\section*{Grain-boundary barrier with a uniform density of boundary states}

\textbf{Result.} A plane boundary separates two identical n-type grains of donor density \(N\) and absolute permittivity \(\varepsilon\). Its states have constant density \(D\) per area and energy. They are neutral when filled up to a level that lies \(F>0\) below the Fermi level at flat band. With filling up to the Fermi level (zero temperature), and with fully ionised depletion layers that end abruptly inside the grains, the barrier \(E_B\) for electrons obeys
\begin{equation}
D(F-E_B)=s\sqrt{E_B},\qquad s=\frac{\sqrt{8\varepsilon N}}{q},
\label{eq:balance}
\end{equation}
\begin{equation}
\sqrt{E_B}=\frac{-s+\sqrt{s^2+4D^2F}}{2D}.
\label{eq:barrier}
\end{equation}
Here \(q\) is the elementary charge. For \(D\to\infty\) at fixed \(N\) and \(F\), \(E_B\to F\). The responses are
\begin{equation}
\frac{\partial\ln E_B}{\partial\ln N}=-g,\quad g=\frac{F-E_B}{F+E_B},\qquad
\frac{\partial E_B}{\partial F}=\frac{2E_B}{F+E_B}.
\label{eq:response}
\end{equation}

\textbf{Question.} A model n-type polysilicon film has \(N=\) 10¹⁷ cm\(^{-3}\) and the assumed values \(\varepsilon/\varepsilon_0=\) 12, \(D=\) 5 × 10¹² cm\(^{-2}\)\,eV\(^{-1}\), \(F=\) 0.5 eV and grain size 1000 nm. How does \(E_B\) respond if, with all other parameters fixed, (a) \(D\) is doubled, (b) \(N\) is quartered, (c) \(N\) is quadrupled, or (d) \(F\) is raised by 0.1 eV?

\textbf{Answer by reasoning.} Initially \(E_B=\) 0.264 eV and \(g=g_0=\) 0.310.

(a), (b) Equation~\eqref{eq:balance} contains \(D\) and \(N\) only through \(N/D^2\), so both changes give the same barrier. It rises. As it rises, \(g\) falls but stays positive, so the barrier grows by a factor between 1 and \(4^{g_0}\).

(c) The barrier falls. Now \(g\) grows from \(g_0\) but stays below 1, so the barrier shrinks by a factor between \(4^{g_0}\) and 4.

(d) The barrier rises. Since \(\partial\ln E_B/\partial\ln F=2F/(F+E_B)>1\), the ratio \(E_B/F\) grows, and with it the slope \(\partial E_B/\partial F\), which stays below 1. The rise lies between the initial slope times the change in \(F\) and the full change.

\textbf{Answer by calculation.} Equation~\eqref{eq:barrier} gives, in eV:

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted range of \(E_B\) & New \(E_B\) & Shift \\
\hline
(a) \(D\to 2D\) & 0.264 to 0.405 & 0.362 & 0.0980 \\
(b) \(N\to N/4\) & 0.264 to 0.405 & 0.362 & 0.0980 \\
(c) \(N\to 4N\) & 0.0659 to 0.172 & 0.147 & −0.117 \\
(d) \(F\) raised & 0.333 to 0.364 & 0.334 & 0.0703 \\
\hline
\end{tabular}
\end{center}

The depletion layers are widest in (b). Two of them occupy 277 nm, less than the grain size, so they do not overlap.

Steps (b) and (c) of the reasoning bound the barrier by letting \(g\) keep its initial value \(g_0\) or take its limiting value, 0 for falling \(N\) and 1 for rising \(N\). The plot compares these bounds with \(E_B\) from \eqref{eq:barrier} as \(N\) runs from a quarter of its initial value to four times that value, at fixed \(\varepsilon/\varepsilon_0=\) 12, \(D=\) 5 × 10¹² cm\(^{-2}\)\,eV\(^{-1}\) and \(F=\) 0.5 eV. The full result touches the power law \(N^{-g_0}\) at the initial \(N\) and bends below it on both sides, but stays above the lower bound.

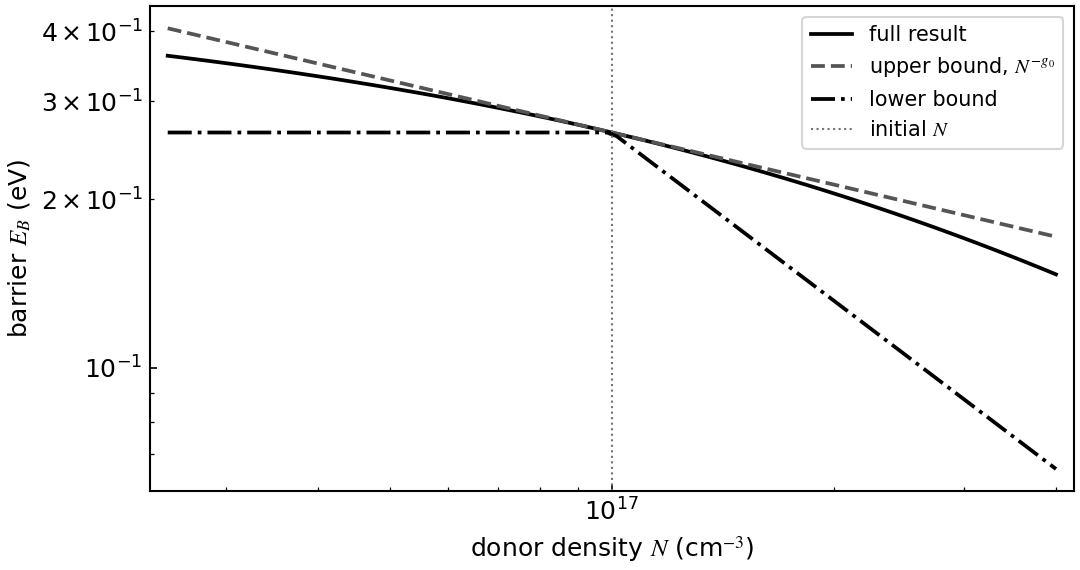

\textbf{Proof.} Integrating Poisson's equation over a depletion layer of width \(w\) gives
\begin{equation}
E_B=\int_0^w\frac{q^2N(w-x)}{\varepsilon}\,dx=\frac{q^2Nw^2}{2\varepsilon}.
\end{equation}
The barrier lifts the neutral level by \(E_B\), leaving \(D(F-E_B)\) excess electrons per area. Neutrality equates these to the \(2Nw\) ionised donors on the two sides. Eliminating \(w\) yields \eqref{eq:balance}, a quadratic in \(\sqrt{E_B}\) whose positive root is \eqref{eq:barrier}. Writing that root as
\begin{equation}
\sqrt{E_B}=-\frac{s}{2D}+\sqrt{\frac{s^2}{4D^2}+F}
\end{equation}
gives the limit \(E_B\to F\). Taking the logarithm of \eqref{eq:balance} and differentiating at fixed \(D\) and \(\varepsilon\),
\begin{equation}
\frac{dF-dE_B}{F-E_B}=\frac{dN}{2N}+\frac{dE_B}{2E_B},
\end{equation}
and solving for \(dE_B\) gives \eqref{eq:response}.